Dear colleague,

For a perpendicular free layer with a barrier of 60 $k_BT$, the model below, with its assumed parameters, gives a magnetisation relaxation time of 1.09 × 10⁹ Julian years and a mean reversal time twice as long. I derive both and then take the barrier, the damping and the field to their small and large limits, so that you can rescale the result to another layer.

## Premises and Brown's equation

I treat your CoFeB/MgO free layer as one rigid moment $\mu\mathbf m$, with $\mu=M_sV$, saturation magnetisation $M_s$, volume $V$ and $|\mathbf m|=1$. The angle $\theta$ is measured from the film normal, and $z=\cos\theta$. The energy is $E=KV\sin^2\theta$, where $K>0$ is the effective anisotropy, demagnetising energy included. No current flows, and the material parameters are independent of temperature and size. Units are SI, fields are in tesla, and the gyromagnetic ratio $\gamma$ is positive.

The moment obeys the stochastic Gilbert equation with damping $\alpha$,

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times(\mathbf B_{\rm eff}+\mathbf b)+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \mathbf B_{\rm eff}=-\frac1\mu\frac{\partial E}{\partial\mathbf m}.$$

The thermal field is Gaussian with zero mean and $\langle b_i(t)b_j(t')\rangle=2q\,\delta_{ij}\delta(t-t')$, read in the Stratonovich sense. Solving for $\dot{\mathbf m}$, with $\mathbf B_t=\mathbf B_{\rm eff}+\mathbf b$, gives

$$\dot{\mathbf m}=-\frac{\gamma}{1+\alpha^2}\left[\mathbf m\times\mathbf B_t+\alpha\,\mathbf m\times(\mathbf m\times\mathbf B_t)\right].$$

The two terms are orthogonal, so a transverse field of unit strength moves $\mathbf m$ at speed $\gamma/\sqrt{1+\alpha^2}$. Since the noise has no preferred direction, it produces diffusion on the sphere with coefficient $D=\gamma^2q/(1+\alpha^2)$. The damping term produces the drift $-\alpha\gamma\nabla E/[(1+\alpha^2)\mu]$, where $\nabla$ is the gradient on the sphere. Requiring drift and diffusion to balance in the Boltzmann distribution fixes $q=\alpha k_BT/(\gamma\mu)$. With $\epsilon=E/k_BT$ and $\tau_N=1/(2D)$, the probability density $W$ then obeys Brown's equation,

$$2\tau_N\,\partial_tW=\nabla^2W+\nabla\cdot(W\nabla\epsilon)-\frac1\alpha(\mathbf m\times\nabla\epsilon)\cdot\nabla W,\qquad \tau_N=\frac{(1+\alpha^2)M_sV}{2\alpha\gamma k_BT}.\tag{1}$$

For an axial energy the last term is a rotation about the normal, and it vanishes on averaging over the azimuth. The averaged density satisfies

$$2\tau_N\,\partial_tW=\partial_z\left[(1-z^2)(\partial_zW-2szW)\right],\qquad s=\frac{KV}{k_BT}.\tag{2}$$

Putting $W=wf$ with the Boltzmann weight $w=e^{sz^2}$ turns this into

$$2\tau_N\,\partial_tf=\mathcal Lf,\qquad \mathcal Lf=\frac1w\,\partial_z\left[(1-z^2)\,w\,\partial_zf\right].$$

I define the relaxation time as $\tau=2\tau_N/\Lambda$, where $\Lambda$ is the smallest nonzero eigenvalue of $-\mathcal L$. By Sturm–Liouville theory its eigenfunction has one node, which symmetry places at $z=0$. This mode is odd and governs the late decay of $\langle z\rangle$.

## Dimensional analysis

At zero applied field the dynamics contains one action, $\mu/\gamma$, two energies, $KV$ and $k_BT$, and the pure number $\alpha$. Dimensions therefore require $\tau$ to be $\mu/(\gamma k_BT)$ times a function of $s$ and $\alpha$. Equation (2) goes further, because the damping enters it through $\tau_N$ alone:

$$\tau=\tau_NF(s)=t_d\,sF(s),\qquad t_d=\frac{1+\alpha^2}{\alpha\gamma B_K},\qquad B_K=\frac{2K}{M_s}.\tag{3}$$

Without noise, $\dot z=z(1-z^2)/t_d$, so $t_d$ is the decay time of a small tilt. It depends on neither volume nor temperature.

For numbers I take $s$ = 60 at $T$ = 300 K. The assumed parameters of the model layer are a diameter of 40 nm, a thickness of 1.5 nm, $M_s$ = 1.2 × 10⁶ A/m, $\alpha$ = 0.01, and $\gamma=g\mu_B/\hbar$ with $g$ = 2. All dimensional results below belong to this model.

| Quantity | Value |
|---|---|
| $K$ | 1.32 × 10⁵ J/m³ |
| $B_K$ | 220 mT |
| $\gamma B_K/2\pi$ | 6.15 GHz |
| $t_d$ | 2.59 ns |
| $\tau_N=s\,t_d$ | 155 ns |

## Small barrier

At $s=0$ the eigenfunctions are the Legendre polynomials $P_l$, with eigenvalues $l(l+1)$. Hence $\Lambda=2$, and $\tau_N$ is the relaxation time of a free moment.

The barrier adds $2sz(1-z^2)\partial_z$ to $\mathcal L$. We have $z(1-z^2)P_1'=\tfrac25(P_1-P_3)$, and the $P_1$ component of $z(1-z^2)P_3'$ is $\tfrac{24}{35}$. Insert $f=P_1+cP_3$ in $\mathcal Lf=-\Lambda f$. To first order the $P_3$ component gives $c=-2s/25$, and the $P_1$ component gives $\Lambda=2-\tfrac45s-\tfrac{48}{35}sc$. Therefore

$$\Lambda=2-\frac45s+\frac{96}{875}s^2+O(s^3),\qquad F=1+\frac25s+\frac{92}{875}s^2+O(s^3).\tag{4}$$

## Large barrier

The mean time to pass from $z$ to a lower level $z_1$ solves the backward equation $\mathcal Lt=-2\tau_N$, with $t=0$ at $z_1$ and $t$ regular at the pole. Two integrations give

$$t(z\to z_1)=2\tau_N\int_{z_1}^{z}\frac{Q(y)\,dy}{(1-y^2)\,w(y)},\qquad Q(y)=\int_y^1w(x)\,dx.\tag{5}$$

Because the slowest mode vanishes at the equator, $\tau$ is the largest eigenvalue of $-2\tau_N\mathcal L^{-1}$ on $0<z<1$ with an absorbing equator. This operator has a positive kernel, is symmetric with weight $w$, and maps the constant 1 to $t(z\to0)$. Evaluating its eigenvalue equation at the maximum of the positive eigenfunction gives $\tau\le t(1\to0)$. The Rayleigh quotient of the constant function gives a lower bound, so that

$$2\int_0^1\frac{e^{-sy^2}Q(y)^2}{(1-y^2)\,Q(0)}\,dy\;\le\;F\;\le\;2\int_0^1\frac{e^{-sy^2}Q(y)}{1-y^2}\,dy.\tag{6}$$

Since $Q(0)-Q(y)\le ye^{sy^2}$ and $Q(y)\le(1-y)e^s$, the bounds differ by at most $2(1-\ln2)\,e^s/Q(0)$. For your barrier this is a fraction 3.3 × 10⁻²² of the upper bound, so I expand that bound.

At large $s$ the factor $e^{-sy^2}$ confines the integral to $y$ of order $s^{-1/2}$, where $Q(y)/Q(0)$ differs from 1 by an exponentially small amount. The integral thus factorises into a well part and a barrier part. In the well part, substitute $u=1-x^2$ and expand $(1-u)^{-1/2}$:

$$Q(0)\sim\frac{e^s}{2s}\left(1+\frac1{2s}+\frac3{4s^2}+\dots\right).$$

In the barrier part, expand $1/(1-y^2)$ and integrate term by term:

$$\int_0^\infty e^{-sy^2}(1+y^2+y^4+\dots)\,dy\sim\frac12\sqrt{\frac\pi s}\left(1+\frac1{2s}+\frac3{4s^2}+\dots\right).$$

Twice their product gives the Néel–Brown time with its corrections,

$$\tau=\tau_N\,\frac{\sqrt\pi}{2}\,s^{-3/2}e^{s}\left[1+\frac1s+\frac7{4s^2}+O(s^{-3})\right].\tag{7}$$

For the model layer $\tau$ = 3.44 × 10¹⁶ s. The two correction terms add 1.67% and 0.049% to the leading one, and numerical integration of the upper bound in (6) leaves a relative remainder of 2.2 × 10⁻⁵.

## Relaxation and reversal

I define the mean reversal time as $t_r=t(z_0\to-z_0)$, for a fixed level $0<z_0<1$. Because $Q(y)+Q(-y)=2Q(0)$, equation (5) becomes

$$t_r=4\tau_NQ(0)\int_0^{z_0}\frac{e^{-sy^2}}{1-y^2}\,dy.$$

At large $s$, and for $z_0\gg s^{-1/2}$, the same factorisation gives $t_r=2\tau$, independent of $z_0$ up to exponentially small terms. In the model, with $z_0$ = 0.9, this gives $t_r$ = 2.18 × 10⁹ years.

Treat the wells as two states, each left at the constant rate $1/t_r$. Their population difference then decays at the rate $2/t_r=1/\tau$, and a bit is found reversed after a time $t$ with probability $\tfrac12(1-e^{-t/\tau})$. For $t\ll\tau$ this is $t/(2\tau)$, which amounts to 4.6 × 10⁻⁹ after ten years. When you count switching events, compare the mean dwell time with $2\tau$; when you follow the decay of an ensemble, compare its time constant with $\tau$.

## The crossover in the barrier

The first corrections in (4) and (7), $2s/5$ and $1/s$, are equal at $s=\sqrt{5/2}$ = 1.58, which I take as the crossover from free diffusion to activation.

To obtain $F$ across it, put $\psi=\sqrt w\,f$. This turns $-\mathcal L$ into the symmetric operator

$$-\partial_z(1-z^2)\partial_z+s(1-3z^2)+s^2z^2(1-z^2),$$

which I diagonalise in the first 16 odd Legendre polynomials.

| $s$ | $F$, numerical | Series (4) | Leading term of (7) | (7) with both corrections |
|---|---|---|---|---|
| 1/2 | 1.23 | 1.23 | 4.13 | 41.3 |
| 1 | 1.53 | 1.51 | 2.41 | 9.03 |
| 2 | 2.48 | 2.22 | 2.32 | 4.49 |
| 3 | 4.24 | 3.15 | 3.43 | 5.23 |
| 5 | 14.8 | 5.63 | 11.8 | 14.9 |
| 10 | 694 | 15.5 | 617 | 690 |

Series (4) is within 1% of the numerical value at $s=1/2$, and the corrected form (7) is within 2% at $s=10$.

The ratio $F=\tau/\tau_N$, which depends on $s$ alone, is plotted from the diagonalisation, together with series (4) and with (7) both to leading order and with its two corrections. The numerical curve follows the series at small $s$ and joins the corrected form (7) at large $s$, where it rises almost exponentially. Near the crossover at $s$ = 1.58 the series has begun to fall below it, while the corrected form (7) still lies well above it and, like the leading term, diverges as $s\to0$.

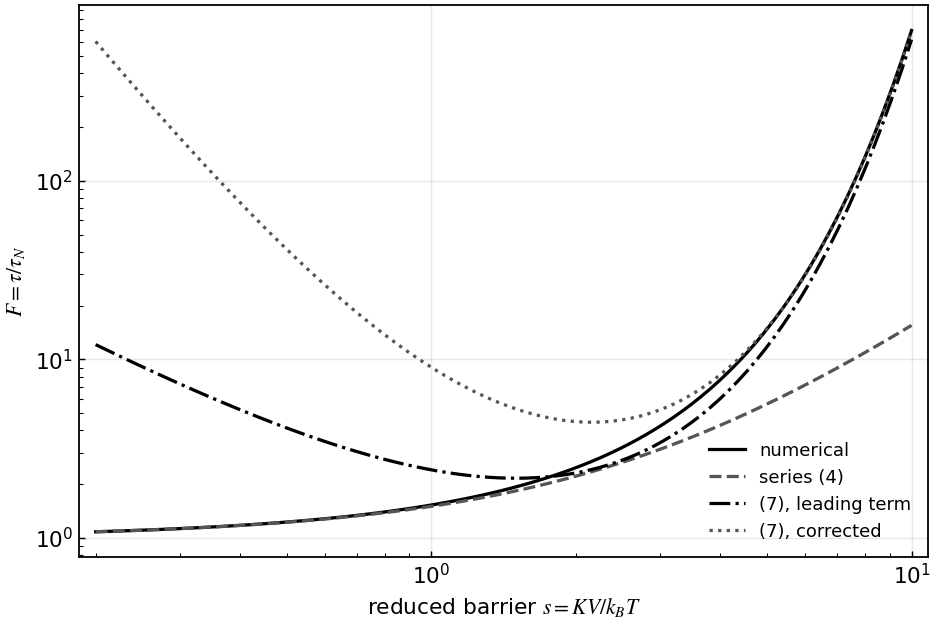

## Damping

By (3), at any barrier height and with the other parameters fixed,

$$\frac{\tau(\alpha)}{\tau(\alpha=1)}=\frac12\left(\alpha+\frac1\alpha\right).$$

For weak damping $\tau\propto1/\alpha$, with relative correction $\alpha^2$. For strong damping $\tau\propto\alpha$, with relative correction $\alpha^{-2}$. The crossover is the minimum at $\alpha=1$. Near a pole the moment precesses at the angular frequency $\gamma B_K/(1+\alpha^2)$ and so turns through $1/\alpha$ radians in the time $t_d$; the minimum corresponds to one radian per decay time. The model layer lies on the weak side, with $\tau$ equal to 50.0 times its minimum value.

## Size and temperature

Differentiating (3) with (4) or (7) gives the exponents $\partial\ln\tau/\partial\ln X$, with the other listed parameters held fixed. The omitted terms are of order $s^2$ in the first column and $s^{-2}$ in the second.

| $X$ | Small $s$ | Large $s$ |
|---|---|---|
| $V$ | $1+2s/5$ | $s-1/2-1/s$ |
| $T$ | $-1-2s/5$ | $-(s-1/2-1/s)$ |
| $K$ | $2s/5$ | $s-3/2-1/s$ |
| $M_s$ | $1$ | $1$ |
| $\alpha$ | $(\alpha^2-1)/(\alpha^2+1)$ | $(\alpha^2-1)/(\alpha^2+1)$ |

For your barrier the volume exponent is 59.48, and a diameter larger by 1% multiplies $\tau$ by 3.31. At fixed thickness and temperature, $s$ scales as the diameter squared. The model then has $\tau$ equal to ten years at a diameter of 33.2 nm ($s$ = 41.3) and to 1 s at 23.9 nm ($s$ = 21.4). It reaches the crossover to free diffusion at 6.49 nm.

If you write $\tau=\tau_0e^s$, the prefactor is $\tau_0=\tfrac12t_d\sqrt{\pi/s}$ to leading order and grows as $\sqrt T$. With the corrections in (7) it is 0.301 ns for the model. An analysis that fixes the prefactor at 1 ns would therefore return a barrier of 58.8 $k_BT$ in place of 60 $k_BT$.

## An axial field

Apply a field $B$ along $-z$, opposing a moment that starts near $z=1$. It adds the dimensionless group $h=B/B_K$ and changes the energy to $KV(\sin^2\theta+2hz)$. Axial symmetry is kept, so the damping law and equation (5) still hold, now with $w=e^{s(z-h)^2}$.

For $|h|<z_0$ the barrier lies at $z=h$ and has height $s(1-h)^2$ in units of $k_BT$. At large $s$, and for $z_0-|h|\gg s^{-1/2}$, the whole barrier peak lies inside the range of integration, and the well and barrier parts of (5) become

$$\frac{e^{s(1-h)^2}}{2s(1-h)}\left[1+\frac1{2s(1-h)^2}\right]\quad\text{and}\quad\frac{\sqrt{\pi/s}}{1-h^2}\left[1+\frac{1+3h^2}{2s(1-h^2)^2}\right].$$

The last correction is the second derivative of $1/(1-y^2)$ at $y=h$, divided by $4s$ times the function itself. Multiplying the two parts by $2\tau_N$ gives

$$t_r(h)=\frac{\sqrt\pi\,\tau_N\,s^{-3/2}\,e^{s(1-h)^2}}{(1-h)(1-h^2)}\left[1+\frac1{2s(1-h)^2}+\frac{1+3h^2}{2s(1-h^2)^2}+O(s^{-2})\right].\tag{8}$$

**Weak field.** The return time is $t_r(-h)$, so the two-state relaxation rate is $1/\tau(h)=1/t_r(h)+1/t_r(-h)$. To leading order in $1/s$,

$$\frac{\tau(0)}{\tau(h)}=(1-h^2)\,e^{-sh^2}\left[\cosh 2sh-h\sinh 2sh\right].$$

The expansion in $h$ begins as $1+[2s^2-3s+O(1)]h^2$. The dependence changes from quadratic to exponential at $2sh=1$, that is at $B=k_BT/\mu$. In the model this is 1.83 mT, so a stray axial field has to be compared with $B_K/(2s)$.

**Activated switching.** For $2sh\gg1$ the return rate is exponentially smaller than the escape rate, and $\tau(h)$ approaches $t_r(h)$. Solving (8) for a mean reversal time of 1 s gives $h$ = 0.416, or 91.4 mT. The correction terms in (8) add 4.3% there.

**Vanishing barrier.** Take $z_0$ close to 1, with $1-z_0\ll s^{-1/2}$. As $h\to1$ the two corrections in (8) together approach $1/[s(1-h)^2]$, the inverse of the remaining barrier. For such $z_0$ the expansion requires $1-h\gg s^{-1/2}$. The crossover $h=1-s^{-1/2}$, where the barrier has fallen to $k_BT$, lies at 191 mT in the model.

**Strong field.** For $h>1$ the weight $w$ falls monotonically with $z$. Take $z_0$ fixed and $s$ large enough that $s(h-z_0)(1-z_0)\gg1$. The lower limit then dominates $Q$ for $y\le z_0$, giving $Q(y)\simeq w(y)/[2s(h-y)]$. Equation (5) reduces to

$$t_r\simeq t_d\int_{-z_0}^{z_0}\frac{dy}{(1-y^2)(h-y)}=\frac{2t_d}{h}\left[\operatorname{artanh}z_0+\frac{\operatorname{artanh}z_0-z_0}{h^2}+O(h^{-4})\right].$$

Temperature and volume have dropped out, and the passage time falls as $1/B$ for $h\gg1$. For $z_0$ = 0.9 and $h$ = 2, the integral gives the model layer a reversal time of 4.24 ns.